Dear colleague,

You ask how the roughness of a growing film, and the time it takes to saturate, respond when you double the length of the sample, double the flux or raise the temperature. I will predict each sign and factor from the Family–Vicsek relation, then compute them from the solved model.

**The model**

Take a one-dimensional growth front $h(x,t)$ on a model semiconductor film, periodic over a length $L$ and flat at $t=0$. In the frame moving with the average growth velocity, let it obey the Edwards–Wilkinson equation

$$\partial_t h=\nu\,\partial_x^2h+\eta,\qquad \langle\eta(x,t)\,\eta(x',t')\rangle=2D\,\delta(x-x')\,\delta(t-t').$$

Here $\nu$ is a constant smoothing coefficient and $\eta$ is noise of zero mean. I treat the front as a continuum at all wavelengths. The width is defined by $W^2=\langle\overline{(h-\bar h)^2}\rangle$, where the bar averages over $x$ and the brackets over the noise.

Let the atoms be cubes of side $a$ that land independently, at $F$ monolayers per unit time, and do not desorb. Deposition adds a variance $a^2Ft$ to the height of a column, while the noise averaged over a width $a$ adds $2Dt/a$. Hence $D=a^3F/2$. Let the smoothing be thermally activated and independent of flux, $\nu\propto e^{-E/k_BT}$.

The assumed parameters of the reference run are $a$ = 0.3 nm, $L$ = 200 nm, $F$ = 1 monolayer per second, $E$ = 1 eV, and $\nu$ = 1 nm²/s at $T$ = 700 K. All numbers below belong to this model.

**The exponent relation**

Suppose that at fixed $D$ and $\nu$

$$W=L^\alpha f(t/L^z),$$

with $W\to At^\beta$ at early times, $W\to BL^\alpha$ at late times, and $A$ and $B$ independent of $L$. Put $s=t/L^z$. The early law then reads $f(s)\to A\,s^\beta L^{\beta z-\alpha}$. Since $f$ depends on $L$ through $s$ alone, the remaining power of $L$ must vanish:

$$z=\frac{\alpha}{\beta}.$$

Define the crossover time as the time at which the two asymptotes meet:

$$t_\times=(B/A)^{1/\beta}L^{z}.$$

If a change multiplies the early asymptote by $R_e$ at equal time, and the saturated width by $R_s$, it follows that

$$\frac{t_\times'}{t_\times}=\left(\frac{R_s}{R_e}\right)^{1/\beta}.\tag{1}$$

Our front has $\alpha=1/2$ and $\beta=1/4$, as the solution below confirms. Thus $z=2$, and the power in (1) is 4.

To find the amplitudes, measure time by $\nu t$. The equation of motion then contains one parameter, the noise strength $D/\nu$. Because the equation is linear, $W$ is $(D/\nu)^{1/2}$ times a function of $L$ and $\nu t$. The early width $W_e$ and the saturated width $W_s$ therefore scale as

$$W_e\propto D^{1/2}\nu^{-1/4}t^{1/4},\qquad W_s\propto(DL/\nu)^{1/2}.$$

**Predictions by reasoning**

*Double the length.* The early asymptote does not contain $L$, so $R_e=1$. The saturated width rises by $R_s=\sqrt2$. The front must climb along the same $t^{1/4}$ curve to a higher plateau, and by (1) this takes 4 times as long.

*Double the flux and compare at equal time.* Now $D$ doubles, so $R_e=R_s=\sqrt2$. The film is rougher by this factor throughout the run, and $t_\times$ does not move.

*Double the flux and compare at equal thickness.* The run is now half as long, so the early width changes by $2^{1/2}\,2^{-1/4}=2^{1/4}$. The plateau still rises by $\sqrt2$. Since $t_\times$ is unchanged, the thickness at crossover, $aFt_\times$, doubles.

*Raise the temperature to 750 K.* At the new temperature $T'$ the smoothing coefficient is larger by

$$r=\exp\left[\frac{E}{k_B}\left(\frac1T-\frac1{T'}\right)\right],$$

which is 3.02. Then $R_e=r^{-1/4}$ and $R_s=r^{-1/2}$. The plateau falls by more than the early curve does, so the film is smoother and saturates sooner, with $t_\times'/t_\times=1/r$.

**The calculation**

Expand $h=\sum_n h_ne^{iq_nx}$ with $q_n=2\pi n/L$. Each mode with $n\ne0$ relaxes at the rate $\nu q_n^2$ and is driven by noise of strength $2D/L$, so

$$\langle|h_n|^2\rangle=\frac{2D}{L}\int_0^t e^{-2\nu q_n^2(t-t')}dt'=\frac{D}{\nu Lq_n^2}\left(1-e^{-2\nu q_n^2t}\right).$$

The mode $n=0$ is the mean height and does not enter $W$. Summing the others gives

$$W^2=\frac{DL}{2\pi^2\nu}\sum_{n=1}^\infty\frac{1-e^{-8\pi^2n^2\nu t/L^2}}{n^2}.\tag{2}$$

This has the Family–Vicsek form with $z=2$. At late times the sum tends to $\pi^2/6$. For $\nu t\ll L^2$ it becomes an integral, which follows from $\int_0^\infty(1-e^{-y^2})\,y^{-2}dy=\sqrt\pi$. The two limits and their intersection are

$$W_s^2=\frac{DL}{12\nu},\qquad W_e^2=D\sqrt{\frac{2t}{\pi\nu}},\qquad t_\times=\frac{\pi L^2}{288\,\nu},$$

confirming $\alpha=1/2$ and $\beta=1/4$.

The reference run has $W_s$ = 0.474 nm and $t_\times$ = 436 s. Doubling the length moves the crossover to 1750 s, and heating moves it to 144 s. At the times $t_1$ = 10 s, $t_2$ = 400 s and $t_3$ = 10000 s, equation (2) gives reference widths of 0.181, 0.402 and 0.474 nm.

The table lists the width after each change divided by the reference width. The three middle columns come from (2). In the equal-thickness row the changed run is read at half the stated time.

| Change | Predicted, early | At $t_1$ | At $t_2$ | At $t_3$ | Predicted, late |
|---|---|---|---|---|---|
| Length doubled | 1 | 1.010 | 1.080 | 1.411 | 1.414 |
| Flux doubled, equal time | 1.414 | 1.414 | 1.414 | 1.414 | 1.414 |
| Flux doubled, equal thickness | 1.189 | 1.196 | 1.246 | 1.414 | 1.414 |
| Heated to 750 K | 0.759 | 0.747 | 0.660 | 0.575 | 0.575 |

The largest relative deviation from the predictions is 1.5% at $t_1$ and 0.22% at $t_3$. Where the early and late predictions differ, the ratio at $t_2$ lies between them.

Compared with the reference run, the longer sample follows nearly the same early curve to a higher plateau, the doubled flux lifts the whole curve by $\sqrt2$, and the film heated to 750 K stays smoother and saturates sooner. The plot shows these four widths from (2) against time on logarithmic axes, with the unchanged parameters held at their reference values. The reference asymptotes $W_e$ and $W_s$ meet at $t_\times$ = 436 s; doubling the length and doubling the flux lead to the same plateau, but the longer sample takes 4 times as long to reach it.

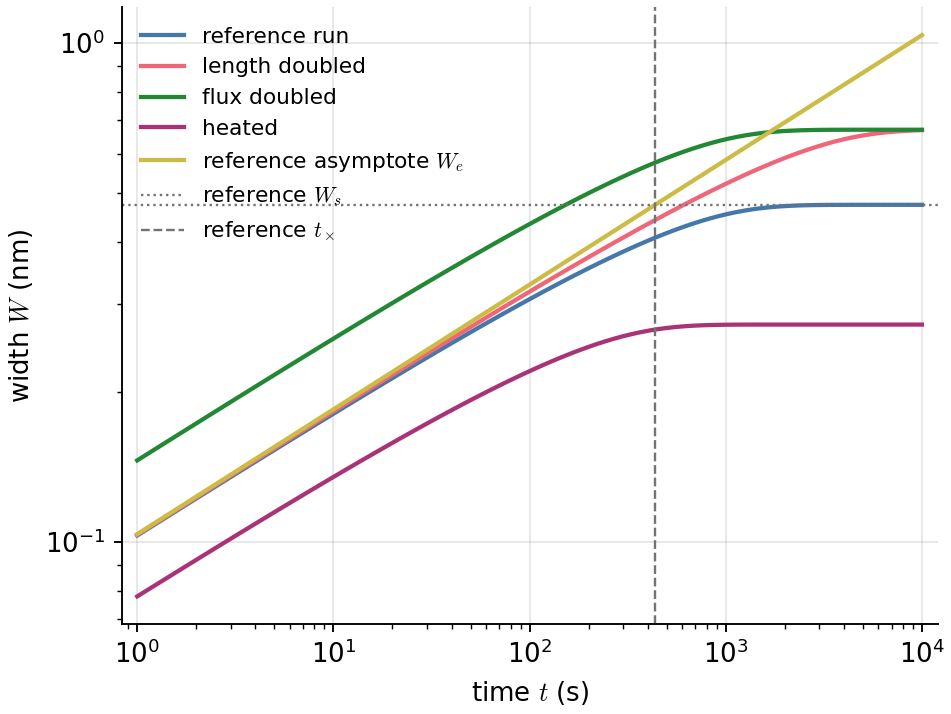

**The signs of the early deviations**

With $u=t/t_\times$, equation (2) becomes $W^2=W_s^2\,g(u)$, where

$$g(u)=\frac{6}{\pi^2}\sum_{n=1}^\infty\frac{1-e^{-\pi^3n^2u/36}}{n^2}.$$

Differentiating and applying Poisson's summation formula gives

$$g'(u)=\frac{1}{2\sqrt u}\sum_{m=-\infty}^{\infty}e^{-36m^2/(\pi u)}-\frac{\pi}{12}.$$

Keep the term $m=0$ and integrate from $g(0)=0$ to obtain $g\simeq\sqrt u-\pi u/12$. The dropped exponentials increase with $u$, so for $u\le1$ their contribution to $g$, relative to $\sqrt u$, is below $2\sum_{m\ge1}e^{-36m^2/\pi}$, which is 2.1 × 10⁻⁵. Up to the crossover, therefore,

$$W\simeq W_e\left(1-\frac{\pi}{12}\sqrt u\right)^{1/2}.\tag{3}$$

The amount subtracted from $W_e^2$ is $2Dt/L$, the variance of the mean height that the definition of $W$ removes.

Doubling the length or halving the run lowers $u$, so by (3) those ratios at $t_1$ lie above the early prediction. Heating raises $u$, so that ratio lies below it. Doubling the flux at equal time leaves $u$ unchanged and gives no deviation.

The fourth power in (1) magnifies these deviations. If you took the tabulated ratios at $t_1$ and $t_3$ for $R_e$ and $R_s$, you would infer that doubling the length multiplies $t_\times$ by 3.81. Dividing each early width by the square-root factor in (3) first raises this estimate to 3.97. The remaining gap to $2^z=4$ arises because the longer sample has not quite reached its plateau at $t_3$.

With best regards